# Hole density from a linearly graded nitride layer

## Premises and conventions

I consider a wurtzite layer of $\mathrm{Al}_x\mathrm{Ga}_{1-x}\mathrm{N}$ that is to supply the holes of an ultraviolet emitter, at equilibrium in the dark and without bias. It is laterally uniform and occupies $0<z<t$, with $z$ along the growth direction. The unit vector along the polar axis of the crystal is $\hat{\mathbf c}=s\hat{\mathbf z}$, where $s=+1$ for metal-polar and $s=-1$ for N-polar growth.

The elementary charge is $e>0$, the electrostatic potential is $\phi$, and the field is $F=-d\phi/dz$. A bar denotes an average over the layer. Values at $z=0$ and $z=t$ are limits taken from inside, so any sheet charge on a boundary belongs to the surroundings.

My premises are these.

1. **Linear grade.** The aluminium fraction is $x(z)=x_0+\Delta x\,z/t$.
2. **Coherent strain.** The layer is clamped in its plane to unstrained GaN, with in-plane strains $S_1=S_2=fx$, where $f$ is a constant and tension counts as positive. There is no shear and no normal stress along $z$.
3. **Linear medium.** The spontaneous polarisation along $\hat{\mathbf c}$ is $P_0+bx$. The displacement along $z$ is $D=\varepsilon F+P$, where $P$ is the polarisation at zero field and $\varepsilon=\varepsilon_r\varepsilon_0$ contains the response to the field. The coefficients $b$, $f$ and $\varepsilon$ and the elastic and piezoelectric constants are independent of composition and temperature.
4. **Holes as the free charge.** The layer contains no conduction electrons, ionised impurities or charged traps. It exchanges holes with an outside reservoir, which fixes the Fermi level $E_F$ and retains the countercharge.
5. **Neutrality.** The holes and the bound charge in the layer add up to zero.

Premises 1 to 5 give the mean hole density. Afterwards I replace premise 5 by boundary conditions and derive how closely the layer obeys it.

## Polarisation along the grade

At zero field, Hooke's law for the normal stress and premise 2 give

$$\sigma_3=C_{13}(S_1+S_2)+C_{33}S_3=0,\qquad S_3=-\frac{2C_{13}}{C_{33}}\,fx .$$

I define the piezoelectric constants by writing the strain-induced polarisation along $\hat{\mathbf c}$ as $e_{31}(S_1+S_2)+e_{33}S_3$. Inserting the strains and adding the spontaneous part, I find the component along $\hat{\mathbf c}$:

$$P_c(x)=P_0+Kx,\qquad K=b+2f\left(e_{31}-e_{33}\frac{C_{13}}{C_{33}}\right).\tag{1}$$

The component along the growth direction is $P=sP_c$. By premise 1 it is linear in $z$:

$$P(z)=P(0)+\Delta P\,\frac{z}{t},\qquad \Delta P\equiv P(t)-P(0)=sK\,\Delta x .\tag{2}$$

The constant $P_0$ cancels from $\Delta P$, so I need no value for it.

## Bound charge and its sign

Gauss's law reads $dD/dz=\rho_{\rm free}$. With $D=\varepsilon F+P$ it becomes

$$\varepsilon\frac{dF}{dz}=\rho_{\rm free}-\frac{dP}{dz}.\tag{3}$$

The last term is a source of the field on the same footing as the free charge, and this identifies it as the bound charge density. Using (2),

$$\rho_b=-\frac{dP}{dz}=-\frac{\Delta P}{t}=-\frac{sK\,\Delta x}{t}.\tag{4}$$

The bound charge is therefore uniform, with magnitude $|\Delta P|/t$, and it is negative when $sK\Delta x>0$. For an alloy with $K<0$, this condition is met by N-polar growth with rising aluminium fraction, or by metal-polar growth with falling aluminium fraction. Reversing either the polarity or the grade reverses the sign of the charge.

## The charge balance

To see where acceptors would enter, I first write the free charge with holes $p$, electrons $n$, ionised donors $N_D^+$ and ionised acceptors $N_A^-$:

$$\rho_{\rm free}=e\,(p-n+N_D^+-N_A^-).$$

I integrate (3) from $0$ to $t$, divide by $et$ and solve for the mean hole density:

$$\bar p=\frac{\Delta P}{et}+\bar n+\overline{N_A^-}-\overline{N_D^+}+\frac{\varepsilon\,[F(t)-F(0)]}{et}.\tag{5}$$

Premise 4 removes the three middle terms. By (3), the quantity $\varepsilon[F(t)-F(0)]$ is the net charge of the layer per unit area, so premise 5 removes the last term. What remains is $\bar p=\Delta P/(et)$.

A density cannot be negative, so holes can neutralise the layer when $\Delta P>0$ and cannot when $\Delta P<0$. From here on I take $\Delta P>0$, which is the case of negative bound charge. The result is

$$\boxed{\;\bar p=N_\pi\equiv\frac{|\Delta P|}{et}=\frac{|K\,\Delta x|}{et}\;}\tag{6}$$

It has three consequences.

- The number of holes per unit area, $\bar p\,t=|\Delta P|/e$, is fixed by the end compositions. Halving the thickness of a given grade doubles the mean density.
- Equation (6) contains no ionisation energy, and by premise 3 it contains no temperature. Thermal ionisation of acceptors takes no part in this balance.
- If I add acceptors of density $N_A$ and keep the other premises, (5) gives $\bar p=N_\pi+\overline{N_A^-}$. Since the ionised fraction lies between zero and one, $N_\pi\le\bar p\le N_\pi+N_A$, whatever the acceptor binding energy.

## Why the layer takes up holes

I now drop premise 5, keep the layer free of impurities, and add a premise about the valence band.

6. **Band edge and statistics.** At fixed potential the valence edge falls linearly by $\Delta_v$ across the grade. The holes obey Boltzmann statistics at temperature $T$, with an effective density of states $N_v\gg p$ that is independent of position.

In symbols, with $E_{v0}$ a constant,

$$E_v(z)=E_{v0}-e\phi(z)-\Delta_v\frac{z}{t},\qquad p=N_v\exp\!\left(-\frac{E_F-E_v}{k_BT}\right).\tag{7}$$

Suppose that the layer held no holes. Equations (3) and (4) would give $d^2\phi/dz^2=eN_\pi/\varepsilon$, and hence $d^2E_v/dz^2=-e^2N_\pi/\varepsilon$. Integrating twice, I find that the valence edge would lie above the straight line joining its end values by $e^2N_\pi z(t-z)/(2\varepsilon)$. At the centre this bow is

$$B=\frac{e^2N_\pi t^2}{8\varepsilon}=\frac{e\,|\Delta P|\,t}{8\varepsilon}.\tag{8}$$

If the average of $E_F-E_v$ over the two ends is smaller than $B$, the valence edge at the centre would rise above the Fermi level. The states at the top of the band would then hold holes, which contradicts the supposition. Under that condition the layer cannot stay empty.

## The equation for the hole profile

I measure the local departure from neutrality by $u=\ln(N_\pi/p)$, so that $p=N_\pi e^{-u}$. In exponentials $e$ is the base of natural logarithms, and below a prime denotes $d/dz$. From (7), $k_BT\,u$ equals $-E_v$ plus a constant. Differentiating once gives

$$k_BT\,u'=-eF+\frac{\Delta_v}{t}.\tag{9}$$

I differentiate again and insert $\varepsilon F'=e(p-N_\pi)$ from (3). The linear band-edge term drops out, leaving

$$L^2u''=1-e^{-u},\qquad L=\sqrt{\frac{\varepsilon k_BT}{e^2N_\pi}},\tag{10}$$

where $L$ is the Debye length.

The function $u=0$ solves (10), so the uniform density $p=N_\pi$ is an equilibrium state. By (9) it carries the uniform field

$$F_0=\frac{\Delta_v}{et}.\tag{11}$$

The electric force on a hole then cancels the force from the sloping band edge. The field has the same value at both ends, so this state satisfies premise 5 and reproduces (6).

## How the ends change the mean

As boundary condition I let the surroundings hold the valence edge at both ends an energy $\Phi\ge0$ below its position in the uniform state:

$$u(0)=u(t)=U=\frac{\Phi}{k_BT}.$$

First I confine $u$. At a negative interior minimum I would have $u''\ge0$, whereas (10) would give $u''<0$. Hence $u\ge0$, and (10) makes $u$ convex, so that $0\le u\le U$. It follows that $p\le N_\pi$ throughout the layer, and that $\Phi=0$ forces the uniform state.

Next I average $e^{-u}=1-L^2u''$ over the layer. The fractional hole deficit is

$$\delta\equiv1-\frac{\bar p}{N_\pi}=\frac{L^2}{t}\,[u'(t)-u'(0)].\tag{12}$$

Because the end values are equal, Rolle's theorem gives an interior point with $u'=0$. By convexity $u$ takes its minimum $u_m$ there. I multiply (10) by $u'$ and integrate from that point:

$$\tfrac12L^2u'^{\,2}=g(u)-g(u_m),\qquad g(u)=u-1+e^{-u}.\tag{13}$$

The two end slopes therefore have equal magnitude, and convexity makes $u'(0)\le0\le u'(t)$. Substituting them in (12) yields

$$\delta=\frac{2L}{t}\sqrt{2\,[g(U)-g(u_m)]}.\tag{14}$$

For $u\ge0$ the function $g$ increases from zero and obeys $g(u)\le u$. Thus $\delta^2\le8L^2U/t^2$, and by (8) and (10) the right-hand side equals $\Phi/B$. I obtain

$$N_\pi\left(1-\sqrt{\frac{\Phi}{B}}\right)\le\bar p\le N_\pi .\tag{15}$$

Within premise 6, the condition $\Phi\ll B$ is therefore sufficient for (6) to hold with a small relative error. At fixed $\Phi$ this bound is independent of temperature. At fixed $\Phi$ and $\Delta P$ the bound on the deficit falls as $t^{-1/2}$, because $B$ is proportional to $t$.

## The density at the centre

To evaluate (14) for $U>0$, I need a bound on $u_m$. The function $1-e^{-u}$ is concave, so on $0\le u\le U$ it lies on or above its chord:

$$1-e^{-u}\ge\kappa^2u,\qquad \kappa^2=\frac{1-e^{-U}}{U}.$$

I compare $u$ with

$$v(z)=U\,\frac{\cosh[\kappa(z-t/2)/L]}{\cosh(\kappa t/2L)},$$

which obeys $L^2v''=\kappa^2v$ and has the same end values. The difference $u-v$ vanishes at both ends and satisfies $L^2(u-v)''\ge\kappa^2(u-v)$. At a positive interior maximum its second derivative would have to be positive, which is impossible. Hence $u\le v$, and in particular

$$0\le u_m\le u(t/2)\le u_*=\frac{U}{\cosh(\kappa t/2L)}.\tag{16}$$

The central density lies between $N_\pi e^{-u_*}$ and $N_\pi$. Putting $u_m=u_*$ and $u_m=0$ in (14) gives a lower and an upper limit for $\delta$.

## Numerical illustration

I take an N-polar layer graded from GaN to $\mathrm{Al}_{0.3}\mathrm{Ga}_{0.7}\mathrm{N}$ over 100 nm, at 300 K. Thus $s=-1$, $x_0=0$ and $\Delta x$ = 0.3.

Two inputs are compiled values for GaN: the static dielectric constant along $c$, $\varepsilon_r$ = 10.4 (Ioffe Institute), and $C_{33}$ = 398 GPa (Oses 2018). By premise 3, I use them across the whole grade. The remaining parameters are assumed, so the results are those of a model alloy.

| Assumed parameter | Value |
|---|---|
| Slope of spontaneous polarisation, $b$ | −0.05 C/m² |
| Strain coefficient, $f$ | 0.025 |
| Piezoelectric constant $e_{31}$ | −0.5 C/m² |
| Piezoelectric constant $e_{33}$ | 1.0 C/m² |
| Elastic constant $C_{13}$ | 100 GPa |
| Fall of the valence edge, $\Delta_v$ | 0.2 eV |
| Effective density of states, $N_v$ | 4 × 10¹⁹ cm⁻³ |
| End offset, $\Phi$ | 0.1 eV |

**Bound charge.** The piezoelectric term in (1) is −0.0376 C/m², which makes $K$ = −0.0876 C/m². Equation (2) gives $\Delta P$ = 0.0263 C/m², and (4) gives $\rho_b$ = −0.263 C/cm³. The bound charge is negative, as holes require.

**Neutral layer.** Equation (6) gives $N_\pi$ = 1.64 × 10¹⁸ cm⁻³, or 1.64 × 10¹³ holes per cm². The ratio $N_\pi/N_v$ is 0.041, which meets premise 6 since $p\le N_\pi$. In the uniform state the field (11) is 20 kV/cm, and (7) puts the Fermi level 0.0826 eV above the valence edge.

**Ends.** With the assumed offset, $E_F-E_v$ at the ends is 0.183 eV. This is smaller than the bow $B$ = 3.57 eV, so the layer cannot stay empty. The Debye length is 3.01 nm, and $U$ = 3.87. Equation (16) gives $u_*$ = 0.0018, so the central density falls short of $N_\pi$ by at most 0.182 %. Both limits on the deficit from (14) round to 14.5 %, below the bound $\sqrt{\Phi/B}$ = 16.7 % of (15).

With no acceptors in it, the model layer thus has a mean hole density of 1.40 × 10¹⁸ cm⁻³ when its ends are held at the assumed offset, and of $|\Delta P|/(et)$ = 1.64 × 10¹⁸ cm⁻³ when holes neutralise it.

How thick must the layer be for the neutral result (6) to hold? I plot $\bar p/N_\pi$ against $t$ at fixed $\Delta x$ = 0.3, $\Phi$ = 0.1 eV and $T$ = 300 K: the two limits from (14) coincide on this scale and lie a little above the simpler bound (15). The deficit falls only as $t^{-1/2}$, from 14.5 % at 100 nm to 4.6 % at 1000 nm, so a thicker layer comes closer to neutrality, although $N_\pi$ itself falls as $1/t$.

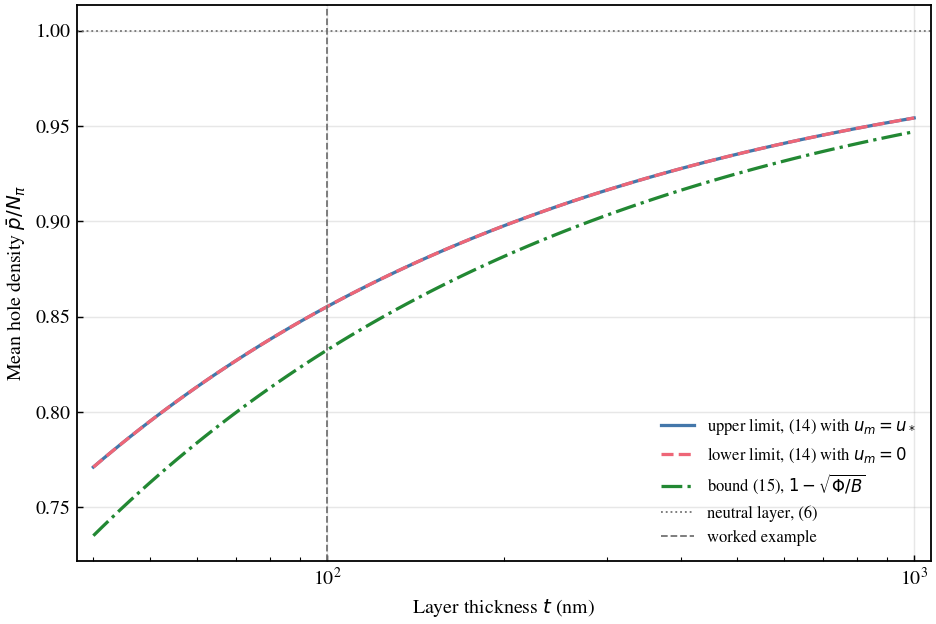

